# Pair statistics on the cation sublattice of GaInAs: two sites first, then twelve neighbours

**Goal.** You will solve a model of two cation sites, read off its pair statistics, and find out what changes when each site has $z=12$ neighbours, as on the fcc cation sublattice of Ga$_x$In$_{1-x}$As. Cover the text below each *Predict* prompt until you have an answer.

## 1. Conventions

Write A for Ga and B for In. Every cation site holds one of the two, and a fraction $x$ of the sites holds A. Nearest-neighbour cation pairs have effective energies $e_{AA}$, $e_{BB}$ and $e_{AB}$, and the cost of an unlike pair is

$$w=e_{AB}-\tfrac12(e_{AA}+e_{BB}),\qquad w>0 .$$

The fraction $p_{AB}$ is *ordered*: it is the probability that the first site of a pair holds A and the second holds B. The reverse arrangement has the same probability, so

$$p_{AA}+p_{AB}=x,\qquad p_{BB}+p_{AB}=1-x,$$

and the share of unlike pairs of either orientation is $2p_{AB}$. A random alloy has $p_{AB}=x(1-x)$.

Since $e_{AB}=w+\tfrac12(e_{AA}+e_{BB})$, each bond energy splits into a part $w$ for unlike neighbours and a half-share $\tfrac12e_{AA}$ or $\tfrac12e_{BB}$ for each end. With $\mu$ the chemical potential of A minus that of B, the half-shares can be absorbed into one activity per site,

$$\lambda=\exp\!\left[\frac{\mu-\tfrac z2(e_{AA}-e_{BB})}{kT}\right].$$

An A atom then contributes a factor $\lambda$, a B atom a factor 1, a like pair a factor 1, and an unlike pair a factor $t=e^{-w/kT}$.

## 2. The smallest model: two sites, one bond

Here $z=1$. Call the site activity $a$; for this model $a=\lambda$.

**Predict.** How many states are there, and what are their weights?

There are four:

| State | AA | AB | BA | BB |
|---|---|---|---|---|
| Weight | $a^2$ | $at$ | $at$ | $1$ |

Dividing by the sum $a^2+2at+1$ gives the probabilities.

**Predict.** Which combination of $p_{AA}$, $p_{BB}$ and $p_{AB}$ does not contain $a$?

The activity cancels when two unlike pairs are compared with one AA and one BB pair:

$$\frac{p_{AA}\,p_{BB}}{p_{AB}^2}=\frac{a^2\cdot1}{(at)^2}=e^{2w/kT}.$$

This is the mass-action law. The exponent contains $2w$ because turning AA + BB into two unlike pairs costs $2w$. No approximation has been made for the two-site model.

## 3. Solve for the unlike pairs

Insert $p_{AA}=x-p_{AB}$ and $p_{BB}=1-x-p_{AB}$, and write $\eta=e^{2w/kT}$:

$$(\eta-1)\,p_{AB}^2+p_{AB}-x(1-x)=0 .$$

**Predict.** Which root is physical?

Since $w>0$, we have $\eta>1$, and the product of the two roots is negative. The positive one is

$$\boxed{p_{AB}=\frac{2x(1-x)}{1+\beta}},\qquad \beta=\sqrt{1+4x(1-x)\left(e^{2w/kT}-1\right)} .$$

For $w\to0$, $\beta\to1$ and the random value returns. For $w>0$ and $0<x<1$, $\beta>1$ and unlike pairs are rarer than in the random alloy.

The like pairs follow by subtraction:

$$p_{AA}=\frac{x(\beta-1+2x)}{1+\beta},\qquad p_{BB}=\frac{(1-x)(\beta+1-2x)}{1+\beta}.$$

The activity that produces the composition $x$ is $a=\sqrt{p_{AA}/p_{BB}}$, so the model is solved in closed form.

## 4. Put in numbers

Take a growth temperature of 900 K, a Ga fraction $x=$ 0.47, and an assumed pair energy $w=$ 10 meV. All numerical results below belong to the model with this $w$.

The unlike-pair factor is $t=$ 0.8790, the root is $\beta=$ 1.137, and the required two-site activity is $a=$ 0.8933.

| Ordered pair | Weight | Probability | Random alloy |
|---|---|---|---|
| Ga–Ga | 0.7979 | 0.2369 | 0.2209 |
| Ga–In | 0.7852 | 0.2331 | 0.2491 |
| In–Ga | 0.7852 | 0.2331 | 0.2491 |
| In–In | 1 | 0.2969 | 0.2809 |

**Check yourself.** Add the first two probabilities. You should recover $x$, up to rounding.

## 5. Give every site z neighbours

Now let a site have $z$ neighbours. The quasi-chemical closure rests on two premises: the alloy is uniform, and the neighbours of a site contribute independent factors to its weight.

Let $r$ be the factor by which one neighbour, with everything beyond it, favours A over B on the central site. Leave out the central site for a moment. The neighbour has its own activity $\lambda$ and $z-1$ further neighbours, so its effective activity is

$$a=\lambda r^{z-1}.$$

**Predict.** Sum over the two occupants of the neighbour. What is $r$?

If the central site holds A, the sum is $a+t$; if it holds B, the sum is $at+1$. Hence

$$r=\frac{a+t}{1+at}.$$

Next look at two adjacent sites together. Each has $z-1$ neighbours outside the pair and therefore activity $a$. The four weights are again $a^2$, $at$, $at$ and $1$.

This is the link between the small model and the general statement. Under the closure, the mass-action law and the boxed formula hold for every $z$, with the same dependence on $x$ and $T$. The table in section 4 therefore also gives the pair fractions for $z=$ 12. A Ga site then has on average $z\,p_{AB}/x=$ 5.95 In neighbours, compared with 6.36 in the random alloy.

What does depend on $z$ is the activity needed to reach a given $x$. The pair weights give $x/(1-x)=ar$, and eliminating $r$ from $\lambda=a/r^{z-1}$ yields

$$\ln\lambda=\frac z2\ln\frac{p_{AA}}{p_{BB}}-(z-1)\ln\frac{x}{1-x}.$$

For $z=1$ the last term vanishes and $\lambda=a$, as in the two-site model.

## 6. Can the alloy separate?

A uniform alloy is locally stable if $\mu$, and hence $\ln\lambda$, rises with $x$ at fixed temperature. So we need the slope.

Differentiating the quadratic equation for $p_{AB}$, and using $1+2(\eta-1)p_{AB}=\beta$, gives

$$\frac{dp_{AB}}{dx}=\frac{1-2x}{\beta}.$$

With the expressions for $p_{AA}$ and $p_{BB}$ from section 3,

$$\frac{d}{dx}\ln\frac{p_{AA}}{p_{BB}}
=\frac{1-p_{AB}'}{p_{AA}}+\frac{1+p_{AB}'}{p_{BB}}
=\frac{1+\beta}{\beta\,x(1-x)} .$$

The slope of $\ln\lambda$ becomes

$$\frac{d\ln\lambda}{dx}=\frac{s_z}{x(1-x)},\qquad
s_z=\frac12\left[\frac z\beta-(z-2)\right].$$

**Predict.** Can $s_z$ become negative for $z=1$ or $z=2$?

It cannot: $s_1=\tfrac12(1+1/\beta)$ and $s_2=1/\beta$ are positive at every nonzero temperature. The two-site model has the full pair statistics but no critical point. For $z>2$, the sign changes when $\beta$ passes $z/(z-2)$.

At the temperature, composition and $w$ of section 4:

| Neighbours $z$ | $s_z$ |
|---|---|
| 1 | 0.940 |
| 2 | 0.879 |
| 12 | 0.276 |

All three values are positive, so the model alloy is locally stable here. For $w=0$ each entry would be 1.

## 7. Locate the critical point

**Predict.** On cooling, at which composition does $s_z$ first reach zero?

Since $4x(1-x)\le1$, $\beta$ is largest at $x=\tfrac12$, where it equals $e^{w/kT}$. Instability therefore starts there, when $e^{w/kT_c}=z/(z-2)$:

$$\boxed{kT_c=\frac{w}{\ln[z/(z-2)]}}\qquad(z>2).$$

Above $T_c$ the slope is positive for all $0<x<1$. Below $T_c$ it is negative in an interval around $x=\tfrac12$.

Compare this with the regular solution, which keeps the energy $w$ but uses random pairs. There are $z/2$ bonds per site and a share $2x(1-x)$ of them is unlike, so the mixing free energy per site is

$$\frac{f}{kT}=\frac{zw}{kT}x(1-x)+x\ln x+(1-x)\ln(1-x).$$

Its second derivative is $1/[x(1-x)]-2zw/kT$. On cooling, this first vanishes at $x=\tfrac12$, when $kT=zw/2$.

**Predict.** Which critical temperature is lower?

Set $y=1/(z-1)$. Then $z/(z-2)=(1+y)/(1-y)$, and

$$\ln\frac z{z-2}=2\left(y+\frac{y^3}{3}+\dots\right)>\frac{2}{z-1}>\frac2z .$$

So the quasi-chemical value lies below $zw/2$ for every $z>2$. The atoms can lower the number of costly unlike pairs while the alloy stays uniform, an option that random mixing excludes.

For $z=$ 12 and the assumed $w$:

| Treatment | $kT_c/w$ | $T_c$ in K |
|---|---|---|
| Quasi-chemical | 5.485 | 636.5 |
| Regular solution | 6.000 | 696.3 |

## 8. One exercise

Cool the model alloy to 600 K at $x=\tfrac12$, with $z=$ 12 and the same $w$. Is the uniform alloy still locally stable?

**Answer.** Here $\beta=e^{w/kT}=$ 1.213, while the threshold $z/(z-2)$ is 1.200. The threshold is exceeded, $s_z=$ −0.0551 is negative, and the uniform alloy is unstable. Two isolated sites at the same temperature and composition have $s_1=$ 0.912, which is positive. Their pair fractions agree with those of the uniform $z=$ 12 solution; their stability does not.

Cooling the model alloy at $x=\tfrac12$ is the step plotted here, as $s_z$ against temperature for $z=1$, $z=2$ and $z=$ 12, with $w=$ 10 meV held fixed. The curves for $z=1$ and $z=2$ stay positive over the whole range shown, while the one for $z=$ 12 crosses zero at $T_c=$ 636.5 K and is negative below it.

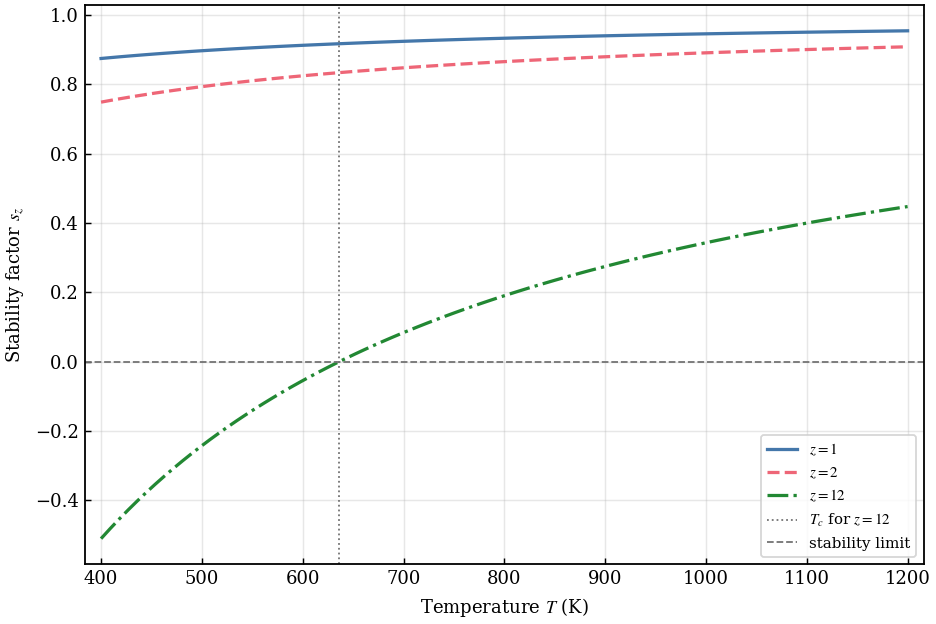

